\section*{Segregation, boundary energy and equilibrium grain size}

\subsection*{1. System, premises, symbols}

Model system: a polycrystalline metal line of a chip, made of solvent atoms A with a dissolved species B. B collects at the grain boundaries. Sought: the boundary energy $\gamma$ as a function of the dissolved amount, and the grain size at which the line is in equilibrium.

Premises:
\begin{enumerate}
\item Temperature $T$ and pressure are fixed. The line is closed: the amounts of A and B do not change.
\item Every atom occupies one site. A site belongs either to a grain interior or to a grain boundary. Both kinds have the same molar volume $V_m$.
\item A boundary holds $\Gamma_0$ moles of sites per area. All boundary sites are equivalent, and edges and corners of grains are not treated separately.
\item A and B mix at random on the interior sites, and likewise on the boundary sites. Energies of neighbouring atoms do not depend on composition.
\item Exchanging a B atom in the interior with an A atom in the boundary changes the enthalpy by $\Delta H_{\rm seg}=-Q$ per mole, with $Q>0$. Apart from mixing, the exchange changes no entropy.
\item No second phase forms. The outer surfaces of the line have fixed area and take up no excess B.
\end{enumerate}

Symbols: $x$ is the mole fraction of B on interior sites, $\theta$ that on boundary sites, $x_0$ that of the whole line, with $0<x_0<1$. The boundary energy of pure A is $\gamma_0>0$. The fraction of all sites that lie in boundaries is $f$. Logarithms are natural. Two abbreviations:
\begin{equation}
K=e^{Q/RT}>1,\qquad s=\frac{\gamma_0}{\Gamma_0RT}.
\label{abbr}
\end{equation}

\subsection*{2. Geometry and mass balance}

Take cubic grains of edge $d$. Each cube has six faces of area $d^2$, and each face is shared by two grains. The boundary area per volume is
\begin{equation}
\frac{1}{d^3}\,\frac{6d^2}{2}=\frac{3}{d}.
\label{area}
\end{equation}
One mole of sites fills $V_m$ and therefore contains the boundary area $3V_m/d$. Multiplication by $\Gamma_0$ gives the boundary fraction:
\begin{equation}
f=\frac{3\Gamma_0V_m}{d}.
\label{f}
\end{equation}
Counting B atoms on both kinds of sites gives
\begin{equation}
x_0=(1-f)\,x+f\,\theta .
\label{mass}
\end{equation}

\subsection*{3. Free energy of the line}

Moving one mole of A from interior to boundary sites costs $\gamma_0/\Gamma_0$, because one mole of boundary sites covers the area $1/\Gamma_0$. For B the cost is smaller by $Q$. Define the mixing function
\begin{equation}
m(z)=z\ln z+(1-z)\ln(1-z),\qquad m'(z)=\ln\frac{z}{1-z}.
\label{mix}
\end{equation}
Per mole of sites, and apart from a constant fixed by the amounts of A and B, the free energy is
\begin{equation}
G=(1-f)RT\,m(x)+f\left[\frac{\gamma_0}{\Gamma_0}-\theta Q+RT\,m(\theta)\right].
\label{G}
\end{equation}
Here $x$ is not free. From \eqref{mass},
\begin{equation}
x=\frac{x_0-f\theta}{1-f},\qquad
\frac{\partial x}{\partial\theta}=-\frac{f}{1-f},\qquad
\frac{\partial x}{\partial f}=\frac{x-\theta}{1-f}.
\label{dx}
\end{equation}
The independent variables are $\theta$ (how B is distributed) and $f$ (how much boundary there is).

\subsection*{4. Distribution of B: the McLean isotherm}

Hold $f$ fixed and vary $\theta$. With \eqref{dx},
\begin{equation}
\frac{\partial G}{\partial\theta}
=f\left[-Q+RT\ln\frac{\theta}{1-\theta}-RT\ln\frac{x}{1-x}\right].
\label{dGdth}
\end{equation}
A second differentiation gives
\begin{equation}
\frac{\partial^2G}{\partial\theta^2}
=fRT\left[\frac{1}{\theta(1-\theta)}+\frac{f}{(1-f)\,x(1-x)}\right]>0 ,
\end{equation}
so a zero of \eqref{dGdth} is a minimum. Setting the bracket in \eqref{dGdth} to zero yields the McLean isotherm:
\begin{equation}
\frac{\theta}{1-\theta}=K\,\frac{x}{1-x}
\quad\Longrightarrow\quad
\theta=\frac{Kx}{D},\qquad D=1+(K-1)x .
\label{mclean}
\end{equation}
Two consequences are needed later:
\begin{equation}
\theta-x=\frac{(K-1)\,x(1-x)}{D}>0,\qquad
\frac{d\theta}{dx}=\frac{K}{D^2}>0 .
\label{excess}
\end{equation}
The boundary is richer in B than the interior for every $0<x<1$.

\subsection*{5. Boundary energy from the Gibbs adsorption equation}

At constant $T$ and pressure the Gibbs adsorption equation reads
\begin{equation}
d\gamma=-\Gamma_A\,d\mu_A-\Gamma_B\,d\mu_B .
\label{gibbs}
\end{equation}
The interior obeys the Gibbs--Duhem equation $(1-x)\,d\mu_A+x\,d\mu_B=0$. Eliminating $d\mu_A$,
\begin{equation}
d\gamma=-\left(\Gamma_B-\frac{x}{1-x}\,\Gamma_A\right)d\mu_B .
\label{rel}
\end{equation}
The bracket is the excess of B relative to A. Adding any amount of interior material to the layer, $\lambda(1-x)$ of A and $\lambda x$ of B, leaves it unchanged. The contents of the boundary layer can therefore be inserted directly: $\Gamma_A=\Gamma_0(1-\theta)$ and $\Gamma_B=\Gamma_0\theta$. Then
\begin{equation}
\Gamma_B-\frac{x}{1-x}\,\Gamma_A=\Gamma_0\,\frac{\theta-x}{1-x}.
\label{relx}
\end{equation}
Random mixing in the interior gives $d\mu_B=RT\,dx/x$. With \eqref{excess},
\begin{equation}
\frac{d\gamma}{dx}=-\Gamma_0RT\,\frac{\theta-x}{x(1-x)}
=-\Gamma_0RT\,\frac{K-1}{1+(K-1)x}.
\label{slope}
\end{equation}
Integration from pure A, where $\gamma=\gamma_0$, up to $x$ gives
\begin{equation}
\boxed{\;\gamma(x)=\gamma_0-\Gamma_0RT\ln\left[1+(K-1)x\right]\;}
\label{gamma}
\end{equation}
Segregation lowers the boundary energy, and by \eqref{slope} $\gamma$ falls monotonically with $x$.

\paragraph{Dilute form.} Replacing $K-1$ by $K$ gives the Belton form, with the activity of B set equal to $x$:
\begin{equation}
\gamma\simeq\gamma_0-\Gamma_0RT\ln(1+Kx).
\label{belton}
\end{equation}
The two logarithms differ by $\ln(1+x/D)$. Since $x/D$ has the derivative $1/D^2>0$ and equals $1/K$ at $x=1$, the difference is at most $\ln(1+1/K)$. Premise for \eqref{belton}: $K\gg1$.

\paragraph{Saturated form.} Write $D=Kx\,[1+(1-x)/(Kx)]$. For $Kx\gg1$ the bracket tends to 1. With $RT\ln K=Q=|\Delta H_{\rm seg}|$,
\begin{equation}
\gamma\to\gamma_0-\Gamma_0\left(|\Delta H_{\rm seg}|+RT\ln x\right).
\label{sat}
\end{equation}
The neglected term in $\ln D$ is positive and smaller than $(1-x)/(Kx)$, because $\ln(1+z)<z$ for $z>0$.

\subsection*{6. The same energy as the cost of new boundary}

Equilibrium of the grain size requires the change of $G$ with boundary area. The area per mole of sites is $f/\Gamma_0$, so this change is $\Gamma_0\,\partial G/\partial f$. Differentiating \eqref{G} at fixed $\theta$ with \eqref{dx},
\begin{equation}
\frac{\partial G}{\partial f}
=\frac{\gamma_0}{\Gamma_0}-\theta Q
+RT\left[m(\theta)-m(x)-(\theta-x)\ln\frac{x}{1-x}\right].
\end{equation}
Collect the terms in $\ln x$: their coefficient is $-x-(\theta-x)=-\theta$. Those in $\ln(1-x)$ have the coefficient $-(1-x)+(\theta-x)=-(1-\theta)$. Hence
\begin{equation}
\frac{\partial G}{\partial f}
=\frac{\gamma_0}{\Gamma_0}-\theta Q
+RT\left[\theta\ln\frac{\theta}{x}+(1-\theta)\ln\frac{1-\theta}{1-x}\right].
\label{dGdf}
\end{equation}
The isotherm \eqref{mclean} gives $\theta/x=K/D$ and $(1-\theta)/(1-x)=1/D$. The square bracket becomes $\theta\ln K-\ln D$. Its first part cancels $-\theta Q$, and
\begin{equation}
\Gamma_0\,\frac{\partial G}{\partial f}=\gamma_0-\Gamma_0RT\ln D=\gamma(x).
\label{same}
\end{equation}
This agrees with \eqref{gamma}. When $\theta$ follows $f$ along the isotherm, $\partial G/\partial\theta=0$, so the total derivative $dG/df$ equals the partial one. Thus
\begin{equation}
\frac{dG}{df}=\frac{\gamma}{\Gamma_0},
\label{total}
\end{equation}
and a stationary grain size requires $\gamma=0$.

\subsection*{7. Interior composition at zero boundary energy}

Setting \eqref{gamma} to zero gives $1+(K-1)x^*=e^{s}$, hence
\begin{equation}
\boxed{\;x^*=\frac{e^{s}-1}{K-1}\;}
\label{xstar}
\end{equation}
Since $s>0$, $x^*$ is positive. It is below 1 if $e^s<K$, which means
\begin{equation}
Q>\frac{\gamma_0}{\Gamma_0}.
\label{cond1}
\end{equation}
The segregation enthalpy must exceed the boundary energy per mole of boundary sites. Condition \eqref{cond1} is assumed from here on.

At $x^*$ the denominator of the isotherm is $D=e^s$, so by \eqref{excess}
\begin{equation}
\theta^*-x^*=(1-x^*)\,\frac{(K-1)x^*}{e^s}=(1-x^*)(1-e^{-s}).
\label{diff}
\end{equation}

\subsection*{8. Equilibrium grain size}

Solve the mass balance \eqref{mass} for $f$ at $x=x^*$:
\begin{equation}
f^*=\frac{x_0-x^*}{\theta^*-x^*}.
\label{fstar}
\end{equation}
With \eqref{f} and \eqref{diff},
\begin{equation}
\boxed{\;d^*=3\Gamma_0V_m\,\frac{\theta^*-x^*}{x_0-x^*}
=3\Gamma_0V_m\,\frac{(1-x^*)(1-e^{-s})}{x_0-x^*}\;}
\label{d}
\end{equation}
For $e^{-s}\ll1$ and $x^*\ll1$ the numerator tends to 1 and $x^*$ to $e^s/K$. Then
\begin{equation}
d^*\to\frac{3\Gamma_0V_m}{x_0-x^*},\qquad
x^*\to\exp\left[-\frac{Q-\gamma_0/\Gamma_0}{RT}\right].
\label{dsat}
\end{equation}
Reading of \eqref{dsat}: the B atoms that the interior does not hold at $\gamma=0$ fill the boundary sites, and their number sets the boundary area.

\subsection*{9. Stability and range of compositions}

Differentiate \eqref{mass} along the isotherm at fixed $x_0$:
\begin{equation}
0=(\theta-x)+\left(1-f+f\,\frac{d\theta}{dx}\right)\frac{dx}{df}
\;\Longrightarrow\;
\frac{dx}{df}=-\frac{\theta-x}{1-f+f\,d\theta/dx}<0 .
\label{deplete}
\end{equation}
New boundary drains B from the interior. With \eqref{total} and \eqref{slope},
\begin{equation}
\frac{d^2G}{df^2}=\frac{1}{\Gamma_0}\frac{d\gamma}{dx}\frac{dx}{df}
=RT\,\frac{K-1}{D}\,\frac{\theta-x}{1-f+f\,d\theta/dx}>0 .
\label{convex}
\end{equation}
$G$ is convex in $f$, so the state with $\gamma=0$ is a minimum, and there is no second one. For $d>d^*$ the boundary energy is negative and added boundary lowers $G$. For $d<d^*$ it is positive and grain growth lowers $G$.

The minimum lies at $0<f^*<1$ if \eqref{fstar} does, that is, if
\begin{equation}
x^*<x_0<\theta^* .
\label{range}
\end{equation}
For $x_0\le x^*$ the boundary energy is positive at every $f>0$, and $G$ decreases as the grains grow without limit.

\subsection*{10. Free energy gained}

Insert $x_0=(1-f)x+f\theta$ into $x_0\ln x+(1-x_0)\ln(1-x)$ and compare with \eqref{G} and \eqref{dGdf}. The result, valid along the isotherm, is
\begin{equation}
G=RT\left[x_0\ln x+(1-x_0)\ln(1-x)\right]+f\,\frac{\gamma}{\Gamma_0}.
\label{euler}
\end{equation}
At equilibrium $\gamma=0$ and $x=x^*$. Without boundaries $f=0$ and $x=x_0$. The difference is
\begin{equation}
\Delta G=RT\left[x_0\ln\frac{x^*}{x_0}+(1-x_0)\ln\frac{1-x^*}{1-x_0}\right].
\label{gain}
\end{equation}
Since $\ln z<z-1$ for positive $z\neq1$, the bracket is smaller than $(x^*-x_0)+(x_0-x^*)=0$. The polycrystal with grain size $d^*$ has a lower free energy than the single crystal of the same composition.

\subsection*{11. Upper temperature}

Let $\gamma_0$, $\Gamma_0$ and $Q$ be independent of $T$. Put $b=1/RT$ and
\begin{equation}
\Lambda(b)=\ln\left(1-x+x\,e^{bQ}\right),\qquad
\gamma=\gamma_0-\Gamma_0\,\frac{\Lambda}{b}.
\end{equation}
Differentiation gives $\Lambda'=Q\theta$ and $\Lambda''=Q^2\theta(1-\theta)>0$. The quantity $b\Lambda'-\Lambda$ vanishes at $b=0$ and has the derivative $b\Lambda''>0$, so it is positive. Therefore
\begin{equation}
\frac{d}{db}\frac{\Lambda}{b}=\frac{b\Lambda'-\Lambda}{b^2}>0 .
\end{equation}
At fixed $x$, $\gamma$ rises with $T$. Since $\gamma$ falls with $x$, its zero $x^*$ moves up with $T$.

At fixed $x_0$, $\Lambda/b$ falls from $Q$ at low $T$ towards $x_0Q$ at high $T$. If $x_0Q<\gamma_0/\Gamma_0<Q$, there is one temperature $T_m$ with $x^*=x_0$:
\begin{equation}
\gamma_0=\Gamma_0RT_m\ln\left(1-x_0+x_0\,e^{Q/RT_m}\right).
\label{tm}
\end{equation}
As $T$ approaches $T_m$ from below, the denominator of \eqref{d} vanishes while $\theta^*-x^*$ stays positive, and $d^*$ diverges.

\subsection*{12. Numerical illustration: a model metal line}

Given: $T=$ 600 K and $x_0=$ 0.02. Assumed parameters of the model line: $\gamma_0=$ 0.6 J/m$^2$, 15 boundary sites per nm$^2$ (which divided by the Avogadro constant is $\Gamma_0$), $V_m=$ 7 cm$^3$/mol, $Q=$ 50 kJ/mol. The results belong to this model.

\begin{enumerate}
\item Condition \eqref{cond1}: $\gamma_0/\Gamma_0=$ 24.1 kJ/mol, which is below $Q$.
\item Exponents from \eqref{abbr}: $s=$ 4.83 and $\ln K=$ 10.0.
\item Boundary energy at $x=x_0$, the limit of very large grains, from \eqref{gamma}: −0.160 J/m$^2$. It is negative, so boundaries form.
\item Interior composition at $\gamma=0$ from \eqref{xstar}: $x^*=$ 0.551 \%. The boundary then has $\theta^*=$ 99.2 \%. Condition \eqref{range} holds.
\item Boundary fraction from \eqref{fstar}: $f^*=$ 1.47 \%.
\item Free energy relative to the single crystal from \eqref{gain}: $\Delta G=$ −56.9 J/mol.
\item Upper temperature from \eqref{tm}: $T_m=$ 802 K, above the given $T$.
\item Grain size from \eqref{d}:
\end{enumerate}
\begin{center}
$d^*=$ 35.6 nm.
\end{center}
The limiting form \eqref{dsat} gives 36.2 nm for the same parameters.

The equilibrium grains coarsen with rising temperature, and for $x_0=$ 0.02 their size climbs steeply as $T$ approaches $T_m=$ 802 K; a larger content of B keeps them finer at every temperature shown. Plotted is $d^*$ from \eqref{d} against $T$ for three values of $x_0$, with $\gamma_0$, $\Gamma_0$, $V_m$ and $Q$ held at the values of the model line.

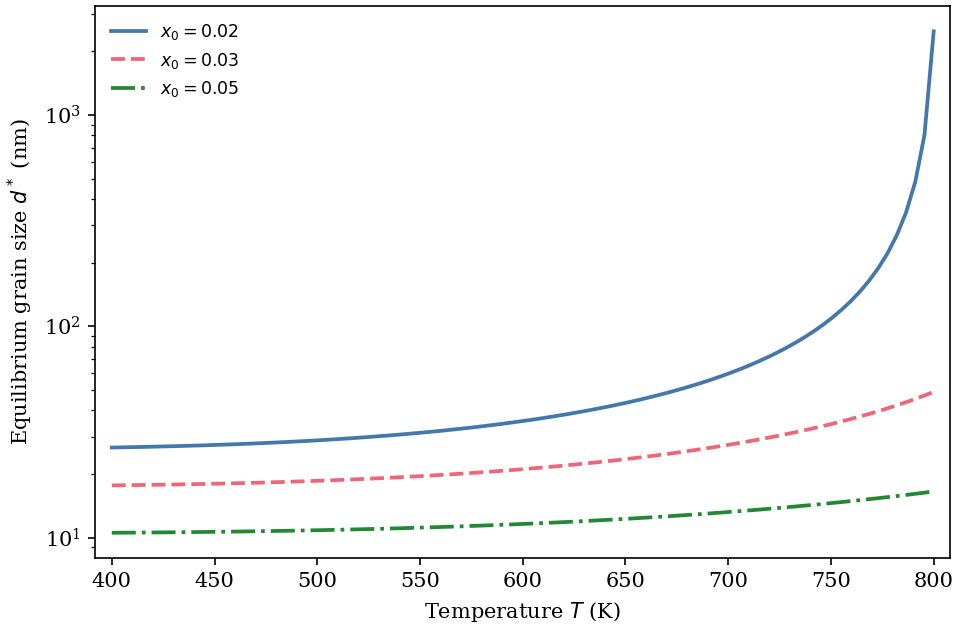

